\section*{Three-quarter shot noise of stress-induced leakage}

Stress-induced leakage is modelled here as a current that crosses an insulating film in two tunnelling steps, by way of traps that an earlier electrical stress has generated. We derive the low-frequency noise of this current, first for one trap and then for a film full of them. At each prompt marked \textbf{Predict}, write down your answer before you read on.

\subsection*{Premises and conventions}

The film has area $A$ and occupies $0\le x\le L$. Electrons enter from the cathode at $x=0$ and leave into the anode at $x=L$. The elementary charge is $q>0$, and current is counted positive when electrons move from cathode to anode.

\begin{description}
\item[P1. One-electron traps.] A trap is either empty or holds one electron. In a time $dt$ an empty trap captures an electron from the cathode with probability $a\,dt$, and a filled trap emits its electron to the anode with probability $b\,dt$. The rates $a$ and $b$ depend neither on time nor on the history of the trap. No trap is created or removed during the observation, and the process is stationary.

\item[P2. No back-flow.] No electron returns from a trap to the cathode, and none enters a trap from the anode.

\item[P3. Independent paths.] The traps carry the whole current. No electron passes from one trap to another, and the occupation of one trap does not change the rates of another.

\item[P4. Charge pulses.] A capture drives an instantaneous pulse of charge $wq$ through the external circuit, and an emission drives a pulse $(1-w)q$, so that a complete passage delivers $q$. The fraction $w$ lies between 0 and 1 and may differ from trap to trap.

\item[P5. Equal decay constants.] A trap at depth $x$ has the rates
\begin{equation}
a(x)=\nu_c\,e^{-2\kappa x},\qquad b(x)=\nu_e\,e^{-2\kappa(L-x)} .
\label{eq:rates}
\end{equation}
Here $\kappa$ is the decay constant of the tunnelling amplitude, the same on both sides of the trap, and the factor 2 comes from squaring that amplitude. The prefactors $\nu_c$ and $\nu_e$ are common to all traps but need not equal each other.

\item[P6. Uniform spread.] The number of traps per volume, $n_t$, is constant through the film. The traps are treated as a continuum, so that a sum over traps becomes $n_tA\int_0^L dx$.

\item[P7. Thick film.] With $\eta=\frac12\ln(\nu_c/\nu_e)$, the thickness satisfies $\kappa L-|\eta|\gg1$.
\end{description}

For a stationary current $j(t)$ with mean $I$, the autocovariance is $C(\tau)=\langle j(t)j(t+\tau)\rangle-I^2$. We use the one-sided spectral density, which the Wiener--Khinchin theorem gives as
\begin{equation}
S(\omega)=2\int_{-\infty}^{\infty}C(\tau)\cos\omega\tau\,d\tau ,
\label{eq:wk}
\end{equation}
where $\omega$ is the angular frequency. The symbol $S$ without an argument means the limit $\omega\to0$, and the Fano factor $F$ is defined by
\begin{equation}
S=2qIF .
\label{eq:fano}
\end{equation}
In a Poisson train of pulses of charge $q$, each pulse is correlated with itself and with no other. Then $C(\tau)=qI\,\delta(\tau)$, so $S=2qI$ and $F=1$: this is full shot noise. For a single trap we write $i$, $s$ and $f$ in place of $I$, $S$ and $F$.

\subsection*{Step 1. The mean current of one trap}

\begin{quote}
\textbf{Predict.} If capture is much faster than emission, which of the two rates sets the current?
\end{quote}

Let $p(t)$ be the probability that the trap is filled. By P1 and P2 it grows through capture into an empty trap and falls through emission from a filled one:
\begin{equation}
\frac{dp}{dt}=a(1-p)-bp .
\label{eq:master}
\end{equation}
With the abbreviation $\gamma=a+b$, this linear equation has the stationary value $\bar p$ and the solution
\begin{equation}
\bar p=\frac{a}{\gamma},\qquad p(t)-\bar p=\bigl[p(0)-\bar p\bigr]e^{-\gamma t}.
\label{eq:relax}
\end{equation}
In the stationary state captures occur at the mean rate $a(1-\bar p)$ and emissions at the mean rate $b\bar p$. Both equal $r=ab/\gamma$. The two kinds of pulse together therefore carry the current
\begin{equation}
i=wqr+(1-w)qr=q\,\frac{ab}{a+b}.
\label{eq:i}
\end{equation}
Since $1/r=1/a+1/b$, the mean time per electron is the mean wait for a capture plus the mean wait for an emission. The slower step sets the current: for $a\gg b$, the current tends to $qb$.

\subsection*{Step 2. The noise of one trap}

\begin{quote}
\textbf{Predict.} A trap that has just emitted cannot emit again until it has been refilled. Does this put its noise above or below $2qi$? Will the low-frequency answer depend on $w$?
\end{quote}

The average $\langle j(t)j(t+\tau)\rangle$ contains products of a pulse with itself and products of two different pulses. Take the first kind first. Pulses of charge $wq$ and of charge $(1-w)q$ each arrive at the rate $r$, so they contribute
\begin{equation}
q^2r\bigl[w^2+(1-w)^2\bigr]\delta(\tau)=q^2r\,(1-2g)\,\delta(\tau),\qquad g=w(1-w).
\label{eq:self}
\end{equation}

For two different pulses and $\tau>0$, we multiply the rate and the charge of the earlier pulse by the mean current a time $\tau$ after it, and add over the two kinds of earlier pulse. When the occupation probability is $p$, the mean current is
\begin{equation}
q\bigl[wa(1-p)+(1-w)bp\bigr]=i+q\bigl[(1-w)b-wa\bigr](p-\bar p).
\label{eq:cond}
\end{equation}
A capture leaves the trap filled, so that $p-\bar p=b/\gamma$. An emission leaves it empty, so that $p-\bar p=-a/\gamma$. By P1 the earlier history plays no part, and either offset decays as $e^{-\gamma\tau}$ according to \eqref{eq:relax}.

The constant term $i$ in \eqref{eq:cond} contributes $[wqr+(1-w)qr]\,i=i^2$, which cancels the squared mean in the definition of $C$. The offsets, weighted with $wqr$ and $(1-w)qr$, leave
\begin{equation}
C(\tau)=\frac{q^2r}{\gamma}\bigl[(1-w)b-wa\bigr]\bigl[wb-(1-w)a\bigr]e^{-\gamma\tau},\qquad \tau>0 .
\label{eq:pair}
\end{equation}
The product of the two brackets is $g(a^2+b^2)-(1-2g)ab$, which equals $g\gamma^2-ab$. The autocovariance of a stationary current is even in $\tau$, so \eqref{eq:self} and \eqref{eq:pair} combine to
\begin{equation}
C(\tau)=q^2r\left[(1-2g)\,\delta(\tau)+\frac{g\gamma^2-ab}{\gamma}\,e^{-\gamma|\tau|}\right].
\label{eq:cov}
\end{equation}
Insert this in \eqref{eq:wk} and use $\int_{-\infty}^{\infty}e^{-\gamma|\tau|}\cos\omega\tau\,d\tau=2\gamma/(\gamma^2+\omega^2)$. The result is
\begin{equation}
\frac{s(\omega)}{2qi}=1-2g+\frac{2(g\gamma^2-ab)}{\gamma^2+\omega^2}
=1-\frac{2(ab+g\omega^2)}{\gamma^2+\omega^2}.
\label{eq:spectrum}
\end{equation}
As $\omega\to0$ the quantity $g$ drops out, and with it the fraction $w$. The Fano factor of one trap is
\begin{equation}
f=1-\frac{2ab}{(a+b)^2}=\frac12+\frac12\left(\frac{a-b}{a+b}\right)^2 .
\label{eq:f}
\end{equation}
The noise thus lies below $2qi$. The second form shows that $f$ has its minimum, $1/2$, at equal rates, and that it tends to 1 when either rate greatly exceeds the other.

\subsection*{Step 3. The dependence on depth}

\begin{quote}
\textbf{Predict.} Moving a trap towards the cathode speeds up capture and slows down emission. At what depth does a trap carry the most current, and what is its Fano factor there?
\end{quote}

By \eqref{eq:rates} the product $ab=\nu_c\nu_e e^{-2\kappa L}$ is the same at every depth. Setting $a=b$ gives the depth $x_0$ at which the rates balance, and their common value $\nu_0$ there:
\begin{equation}
x_0=\frac L2+\frac{\eta}{2\kappa},\qquad \nu_0=\sqrt{\nu_c\nu_e}\;e^{-\kappa L}.
\label{eq:x0}
\end{equation}
Premise P7 places $x_0$ inside the film. Measure the depth from this plane by the dimensionless variable $u=2\kappa(x-x_0)$. The rates become
\begin{equation}
a=\nu_0e^{-u},\qquad b=\nu_0e^{u},\qquad \gamma=2\nu_0\cosh u ,
\label{eq:urates}
\end{equation}
and the two faces of the film lie at $u_1=-(\kappa L+\eta)$ and $u_2=\kappa L-\eta$. Substitution in \eqref{eq:i} and \eqref{eq:f} gives
\begin{equation}
i(u)=\frac{q\nu_0}{2\cosh u},\qquad f(u)=1-\frac{1}{2\cosh^2u}.
\label{eq:profile}
\end{equation}
The balanced trap at $u=0$ carries the largest current and has the smallest Fano factor, $1/2$. On either side of it the current falls while the Fano factor rises towards 1.

\subsection*{Step 4. Adding the traps}

\begin{quote}
\textbf{Predict.} In a thick film most traps lie far from $x_0$ and have $f$ close to 1, but the traps that carry the most current have $f$ close to $1/2$. What weight should each trap receive in the Fano factor of the film?
\end{quote}

By P3 the total current is a sum of independent trap currents. Their means add. Their cross-covariances vanish, so their autocovariances and spectra add as well. Labelling the traps by $k$, we have $I=\sum_k i_k$ and $S=\sum_k 2qi_kf_k$, and hence
\begin{equation}
F=\frac{\sum_k i_kf_k}{\sum_k i_k}.
\label{eq:weighted}
\end{equation}
Each trap is weighted by the current it carries. With P6 and $dx=du/(2\kappa)$, the two sums become
\begin{equation}
I=\frac{qn_tA\nu_0}{2\kappa}\int_{u_1}^{u_2}\frac{du}{2\cosh u},\qquad
S=2q\,\frac{qn_tA\nu_0}{2\kappa}\int_{u_1}^{u_2}\frac{f(u)\,du}{2\cosh u}.
\label{eq:integrals}
\end{equation}

\begin{quote}
\textbf{Predict.} Both integrals contain the weight $du/(2\cosh u)$. Which new variable makes equal intervals carry equal currents?
\end{quote}

We need an antiderivative of the weight. Take
\begin{equation}
\theta=\arctan e^{u},\qquad d\theta=\frac{e^u\,du}{1+e^{2u}}=\frac{du}{2\cosh u}.
\label{eq:theta}
\end{equation}
Because $\sin2\theta=2\tan\theta/(1+\tan^2\theta)=1/\cosh u$, the Fano factor in \eqref{eq:profile} turns into
\begin{equation}
f=1-\frac12\sin^22\theta=\frac34+\frac14\cos4\theta .
\label{eq:ftheta}
\end{equation}
Let $\theta_1$ and $\theta_2$ be the values of $\theta$ at the two faces. The first integral in \eqref{eq:integrals} is $\theta_2-\theta_1$, and $F$ is the plain average of \eqref{eq:ftheta} over that interval:
\begin{equation}
I=\frac{qn_tA\nu_0}{2\kappa}\,(\theta_2-\theta_1),\qquad
F=\frac34+\frac{\sin4\theta_2-\sin4\theta_1}{16\,(\theta_2-\theta_1)} .
\label{eq:finite}
\end{equation}
These integrations have not used P7, so \eqref{eq:finite} holds for any thickness under P1--P6.

\subsection*{Step 5. The thick film}

\begin{quote}
\textbf{Predict.} What interval does $\theta$ cover as the film becomes thick, and what is the average of $\cos4\theta$ over it?
\end{quote}

Using $\arctan z+\arctan(1/z)=\pi/2$ for $z>0$, write $\theta_1=\epsilon_1$ and $\theta_2=\pi/2-\epsilon_2$, with
\begin{equation}
\epsilon_1=\arctan e^{-(\kappa L+\eta)},\qquad \epsilon_2=\arctan e^{-(\kappa L-\eta)} .
\label{eq:eps}
\end{equation}
Then \eqref{eq:finite} reads
\begin{equation}
F=\frac34-\frac{\sin4\epsilon_1+\sin4\epsilon_2}{16\,(\pi/2-\epsilon_1-\epsilon_2)} .
\label{eq:deficit}
\end{equation}
Under P7 both exponentials in \eqref{eq:eps} are small. To first order in them the numerator is $4(\epsilon_1+\epsilon_2)=8e^{-\kappa L}\cosh\eta$, and the denominator may be replaced by $8\pi$. Thus
\begin{equation}
F\simeq\frac34-\frac{\cosh\eta}{\pi}\,e^{-\kappa L}.
\label{eq:correction}
\end{equation}
In the thick limit $\theta$ runs from 0 to $\pi/2$. This is one full period of $\cos4\theta$, whose average is zero, and we obtain
\begin{equation}
I=\frac{\pi qn_tA\nu_0}{4\kappa},\qquad
\boxed{\,S=2qIF,\quad F=\frac34\,}.
\label{eq:result}
\end{equation}
The trap density, area, thickness, decay constant and prefactors all enter the current, but they cancel from $F$. A stress that raises $n_t$ while preserving the premises therefore raises $I$ and $S$ in the same proportion.

To see why the film does not share the value $1/2$ of its most conductive traps, divide the current in two. The interval $\pi/8<\theta<3\pi/8$ carries half of it. Since $\tan(3\pi/8)=1+\sqrt2$ and $\tan(\pi/8)$ is its reciprocal, this interval is a layer centred on $x_0$ with thickness
\begin{equation}
d=\frac{\ln(1+\sqrt2)}{\kappa}.
\label{eq:layer}
\end{equation}
The average of \eqref{eq:ftheta} over this layer is $3/4-1/(2\pi)=0.591$. The other half of the current passes through less balanced traps outside the layer, for which the average is $3/4+1/(2\pi)=0.909$. The two halves have equal weight in \eqref{eq:weighted}, and their mean is $3/4$.

The Fano factor of a single trap dips to $1/2$ just where its current peaks. The figure shows both profiles of \eqref{eq:profile} against the depth variable $u$, with the current divided by its peak value $q\nu_0/2$, so that no free parameter remains. The curve $f(u)$ crosses the thick-film value $3/4$ exactly at the edges of the central layer, $u=\pm0.881$, and the tails beyond them carry the other half of the current with $f$ between $3/4$ and 1.

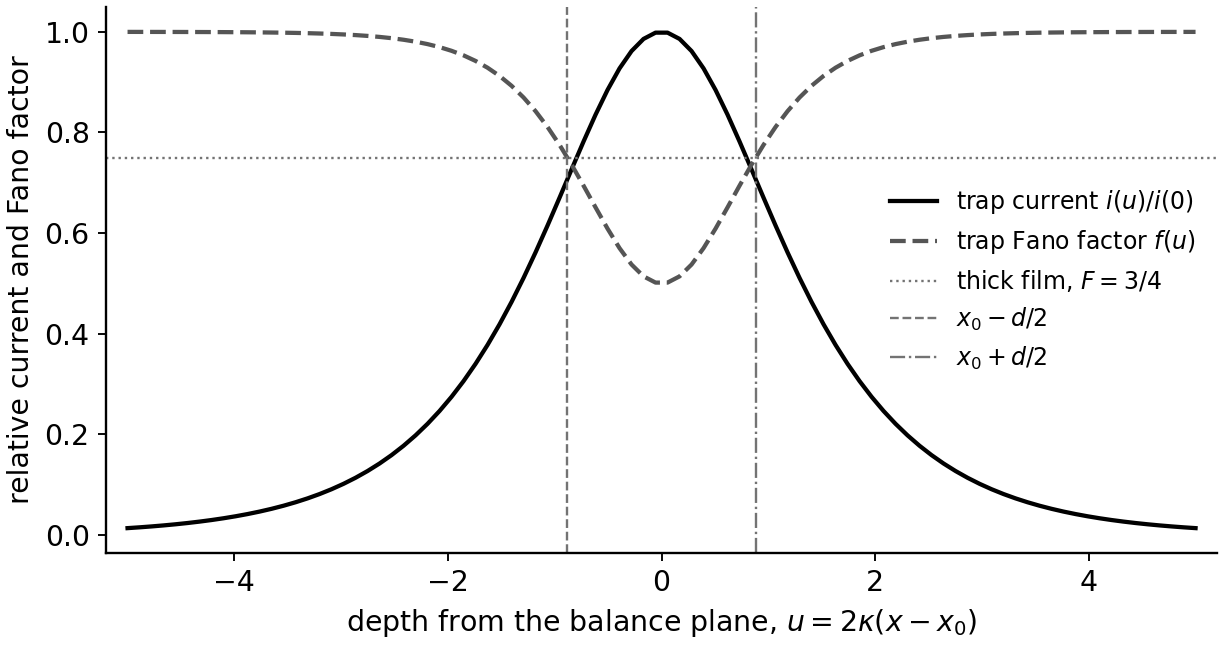

\subsection*{Step 6. The meaning of low frequency}

\begin{quote}
\textbf{Predict.} Traps near the faces pass electrons very rarely. Do they force us to lower frequencies than the balanced traps do?
\end{quote}

Subtracting \eqref{eq:f} from \eqref{eq:spectrum} gives
\begin{equation}
\frac{s(\omega)}{2qi}-f=\frac{2\omega^2}{\gamma^2+\omega^2}\left(\frac{ab}{\gamma^2}-g\right).
\label{eq:shift}
\end{equation}
Both $ab/\gamma^2$ and $g$ lie between 0 and $1/4$, so the magnitude of the right side is at most $\omega^2/(2\gamma^2)$. The relaxation rate $\gamma$ is the sum of the two rates, and by \eqref{eq:urates} it is smallest for the balanced traps, where it equals $2\nu_0$. The traps near the faces relax faster and impose no stricter condition. A bound obeyed by every trap is also obeyed by the current-weighted mean, so
\begin{equation}
\left|\frac{S(\omega)}{2qI}-F\right|\le\frac{\omega^2}{8\nu_0^2}.
\label{eq:bound}
\end{equation}
The result \eqref{eq:result} therefore holds under P1--P7 for $\omega\ll\nu_0$.

\subsection*{Step 7. The role of equal decay constants}

\begin{quote}
\textbf{Predict.} If capture and emission had different decay constants, would the Fano factor of a thick film rise or fall?
\end{quote}

Replace P5 by $a=\nu_0e^{-2\kappa_cy}$ and $b=\nu_0e^{2\kappa_ey}$, where $\kappa_c$ and $\kappa_e$ are positive and $y$ is the depth measured from the balance plane. In the thick limit $y$ covers the whole real line. The occupation $\bar p=1/[1+e^{2(\kappa_c+\kappa_e)y}]$ then runs from 1 to 0 and can serve as the variable of integration. With $\beta=\kappa_e/(\kappa_c+\kappa_e)$,
\begin{equation}
b=\nu_0\left(\frac{1-\bar p}{\bar p}\right)^{\beta},\qquad
|dy|=\frac{|d\bar p|}{2(\kappa_c+\kappa_e)\,\bar p\,(1-\bar p)} .
\label{eq:change}
\end{equation}
The weight $i\,|dy|=qb\bar p\,|dy|$ is proportional to $\bar p^{-\beta}(1-\bar p)^{\beta-1}|d\bar p|$, and \eqref{eq:f} reads $f=1-2\bar p(1-\bar p)$. Both integrals are Euler beta functions, $B(m,n)=\int_0^1z^{m-1}(1-z)^{n-1}dz$. The recurrence $B(m+1,n+1)=mn\,B(m,n)/[(m+n)(m+n+1)]$, taken at $m=1-\beta$ and $n=\beta$, gives
\begin{equation}
F=1-\frac{2B(2-\beta,1+\beta)}{B(1-\beta,\beta)}=1-\beta(1-\beta)
=\frac34+\frac14\left(\frac{\kappa_c-\kappa_e}{\kappa_c+\kappa_e}\right)^2 .
\label{eq:unequal}
\end{equation}
Any inequality of the decay constants raises $F$. Equal constants return the value $3/4$, now reached by a second route.

\subsection*{Numerical illustration}

A transistor gate with an SiO$_2$ film of thickness $L=5\,\mathrm{nm}$ carries $I=10\,\mathrm{pA}$ after stress. We treat the film as a model system obeying P1--P6, with the assumed parameters $\kappa=5\,\mathrm{nm^{-1}}$, $\nu_c=\nu_e=1 \times 10^{14}\,\mathrm{s^{-1}}$ and $A=1 \times 10^{-5}\,\mathrm{cm^2}$. The numbers that follow are those of this model.

\begin{quote}
\textbf{Predict.} Once the film is known to be thick and the frequency low, which of these inputs do you need in order to find $S$?
\end{quote}

First check the thickness. Here $\eta=0$ and $\kappa L=25$, so P7 is met. By \eqref{eq:correction}, $F$ falls short of $3/4$ by $4.4 \times 10^{-12}$.

Next find the traps that supply the current. Equation \eqref{eq:x0} puts the balance plane in the middle of the film and gives $\nu_0=1390\,\mathrm{s^{-1}}$. Solving \eqref{eq:result} for the density yields
\begin{equation}
n_t=\frac{4\kappa I}{\pi qA\nu_0}=2.86 \times 10^{17}\,\mathrm{cm^{-3}} .
\end{equation}
By \eqref{eq:layer}, half of the current flows through a central layer of thickness $d=0.176\,\mathrm{nm}$, which holds $n_tAd=5.0 \times 10^{4}$ traps.

Then check the frequency. At $\omega/2\pi=10\,\mathrm{Hz}$ the bound \eqref{eq:bound} on the difference between $S(\omega)/(2qI)$ and $F$ is $2.6 \times 10^{-4}$.

With these conditions met, the current is the one input needed for the noise. Full shot noise at this current would be $2qI=3.20 \times 10^{-30}\,\mathrm{A^2/Hz}$, and a set of balanced traps carrying the same current would give $qI=1.60 \times 10^{-30}\,\mathrm{A^2/Hz}$. The uniformly spread traps of the model gate give
\begin{equation}
S=2qI\cdot\frac34=2.40 \times 10^{-30}\,\mathrm{A^2/Hz}.
\end{equation}